# Hyperbolic phonon polaritons in a thin film: limits and scaling

## Premises and dimensional analysis

A film fills $0<z<d$, with substrate $\varepsilon_s>0$ below and cover $\varepsilon_a>0$ above. Its permittivity is $\varepsilon_t$ in the plane and $\varepsilon_z$ along the normal, with $\varepsilon_t\varepsilon_z<0$. All permittivities are real.

The in-plane wavenumber $q$ of a p-polarised mode depends on $d$, on $k_0=\omega/c$ and on the permittivities. Hence $qd=F_l(k_0d;\varepsilon_t,\varepsilon_z,\varepsilon_a,\varepsilon_s)$, where $l$ numbers the modes. For $q\gg k_0$, with $q^2$ also much larger than $k_0^2$ times $|\varepsilon_z|$, $\varepsilon_a$ and $\varepsilon_s$, the field is quasi-static and $k_0$ drops out. At fixed permittivities, $q\propto 1/d$.

## The mode condition

Write the potential as $e^{iqx}f(z)$. Gauss's law gives $\varepsilon_z f''=\varepsilon_t q^2 f$, so

$$f=\cos(k_zz-\alpha),\qquad k_z=tq,\qquad t=\sqrt{-\varepsilon_t/\varepsilon_z}.$$

Outside, $f$ decays as $e^{-q|z|}$ measured from the nearer face. Define $S=\sqrt{-\varepsilon_t\varepsilon_z}$, $u_j=\varepsilon_j/S$ for $j=a,s$, and $\sigma=\operatorname{sgn}\varepsilon_z$. Continuity of $f$ and $\varepsilon f'$ gives $\tan\alpha=\sigma u_s$ and $\tan(k_zd-\alpha)=\sigma u_a$. Therefore

$$k_zd=l\pi+\sigma\,(\arctan u_a+\arctan u_s),$$

with $l\ge0$ for $\varepsilon_z>0$ and $l\ge1$ for $\varepsilon_z<0$.

In a lossless medium energy follows the group velocity, which is normal to the constant-frequency line $k_z=tq$. Its angle from the $z$ axis obeys $\tan\theta=t$.

From here on $\varepsilon_z>0$ and $m=-\varepsilon_t>0$. With $\Phi_l=l\pi+\arctan u_a+\arctan u_s$, the result is $q_l=\Phi_l/(td)$.

## Regimes of the permittivities and mode number

Each interface adds $\arctan(u_j)/t$ to $qd$. Using $St=m$ and $S/t=\varepsilon_z$:

| Regime | Quantity | Leading term | Leading correction |
|---|---|---|---|
| $u_j\ll1$ | interface share of $qd$ | $\varepsilon_j/m$ | factor $1-u_j^2/3$ |
| $u_j\gg1$ | interface share of $qd$ | $\pi/(2t)$ | $-\varepsilon_z/\varepsilon_j$ |
| $l\gg1$ | $q_ld$ | $l\pi/t$ | $+\Phi_0/t$ |
| $t\ll1$ | $\theta$ | $t$ | $-t^3/3$ |
| $t\gg1$ | $\theta$ | $\pi/2$ | $-1/t$ |

- **Interfaces:** a share reaches half its upper limit at $S=\varepsilon_j$. The sum $\Phi_0$ equals $\pi/2$ at $S^2=\varepsilon_a\varepsilon_s$.
- **Mode number:** since $\Phi_0<\pi$, the term $l\pi$ is the larger one from $l=1$ onward. The spacing $\pi/(td)$ does not depend on the surroundings.
- **Ray angle:** $\theta=45^\circ$ at $m=\varepsilon_z$.

## Regimes of thickness

Keeping $k_0$ changes the wavenumbers to $k_z^2=m(q^2/\varepsilon_z-k_0^2)$ and $\kappa_j^2=q^2-\varepsilon_jk_0^2$. Continuity of $E_x$ and $H_y$ then gives

$$k_zd=l\pi+\sum_{j=a,s}\arctan\frac{\varepsilon_jk_z}{m\kappa_j}.$$

**Thin film.** Expanding to first order in $k_0^2/q^2$ gives

$$\frac{\delta q_l}{q_l}=\frac{k_0^2}{2q_l^2}\left[\varepsilon_z+\frac1{\Phi_l}\sum_j\frac{(\varepsilon_j-\varepsilon_z)u_j}{1+u_j^2}\right],$$

which scales as $d^2$.

**Thick film.** Let $\varepsilon_z>\varepsilon_a,\varepsilon_s$ and $l\ge1$. As $k_0d\to\infty$, $k_z\to l\pi/d$ and

$$q_l\simeq\sqrt{\varepsilon_z}\,k_0\left[1+\frac{(l\pi)^2}{2m(k_0d)^2}\right].$$

The leading thin and thick laws cross at $d_l=\Phi_l/(\sqrt m\,k_0)$. For $l=0$, $k_z$ instead reaches zero at the finite thickness

$$d_0=\frac1{mk_0}\sum_j\frac{\varepsilon_j}{\sqrt{\varepsilon_z-\varepsilon_j}}.$$

## Regimes of frequency

Let $\nu=\omega/(2\pi c)$, and model the upper band $\nu_T<\nu<\nu_L$ by constant $\varepsilon_z>0$ and

$$m=\varepsilon_\infty\frac{\nu_L^2-\nu^2}{\nu^2-\nu_T^2}=\varepsilon_\infty\frac{\nu_L^2-\nu_T^2}{\nu^2-\nu_T^2}-\varepsilon_\infty.$$

Near $\nu_T$ the first term of the last form leads and $-\varepsilon_\infty$ corrects it. Within the quasi-static premise, $q_0\propto\nu-\nu_T$ and $q_{l\ge1}\propto(\nu-\nu_T)^{1/2}$.

Near $\nu_L$, set $\eta=(\nu_L^2-\nu^2)/(\nu_L^2-\nu_T^2)$. Then $m\simeq\varepsilon_\infty\eta(1+\eta)$ and $q_l\propto(\nu_L-\nu)^{-1/2}$.

A crossover at $m=M$ lies at

$$\nu^2=\frac{\varepsilon_\infty\nu_L^2+M\nu_T^2}{\varepsilon_\infty+M}.$$

## Numbers for a model of hBN on SiO₂

The assumed film parameters are $\varepsilon_\infty=$ 5, $\varepsilon_z=$ 3, $\nu_T=$ 1400 cm⁻¹ and $\nu_L=$ 1600 cm⁻¹. The surroundings have assumed $\varepsilon_a=$ 1 and $\varepsilon_s=$ 1.3. The results belong to this model.

At $\nu=$ 1500 cm⁻¹ and $d=$ 50 nm, $\varepsilon_t=$ −5.34, $S=$ 4.00 and $\theta=$ 53.2°.

| $l$ | $q_l$ (cm⁻¹) | $2\pi/q_l$ (nm) |
|---|---|---|
| 0 | 8.37 × 10⁴ | 751 |
| 1 | 5.54 × 10⁵ | 113 |
| 2 | 1.03 × 10⁶ | 61.3 |

- **Retardation:** $k_0=$ 9420 cm⁻¹, and the first-order shift of $q_0$ is 0.802 percent.
- **Thickness crossovers:** $d_0=$ 338 nm and $d_1=$ 1700 nm.
- **Frequency crossovers:** the ray angle is 45° at 1528 cm⁻¹, and $\Phi_0=\pi/2$ at 1585 cm⁻¹.
- **Thickness scaling:** halving $d$ doubles every quasi-static $q_l$ and leaves $\theta$ unchanged.

The plot below shows $q_1$ against thickness for this model at $\nu=$ 1500 cm⁻¹, from the full mode condition with $k_0$ kept and from the leading thin and thick laws. The full curve follows $1/d$ in thin films and levels off towards $\sqrt{\varepsilon_z}\,k_0$ in thick ones. Around $d_1=$ 1700 nm, where the two laws cross, it lies above both.

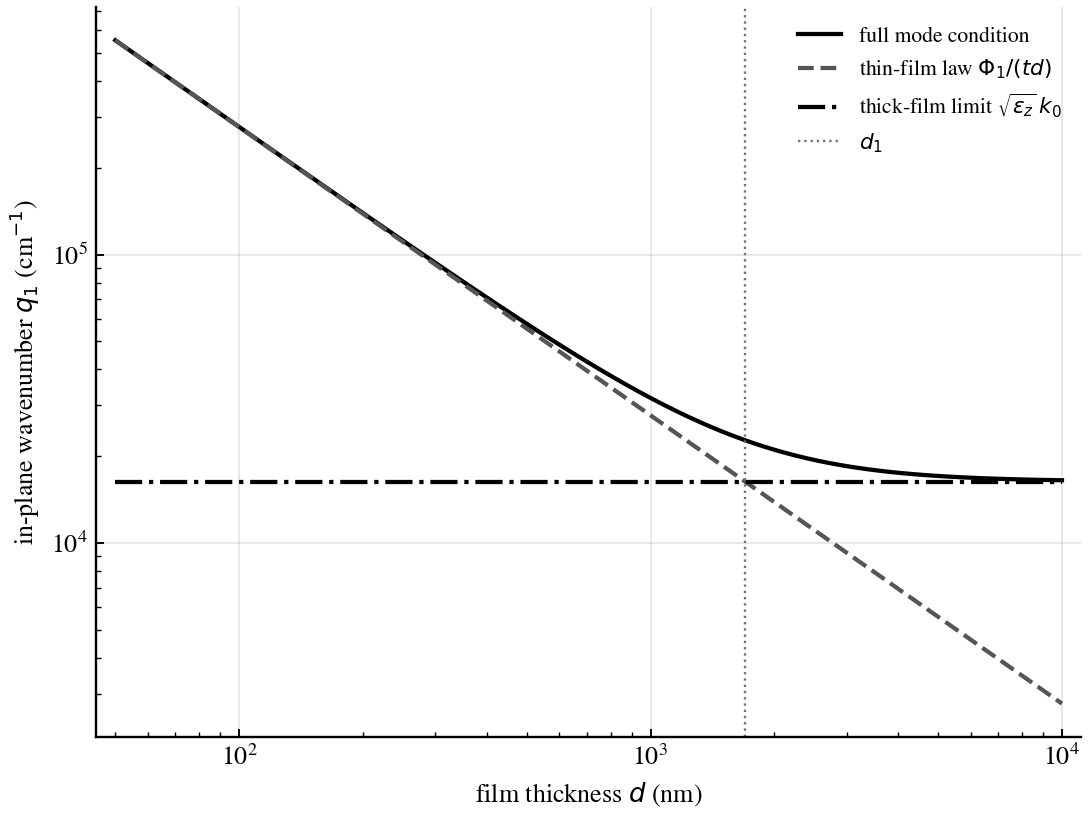

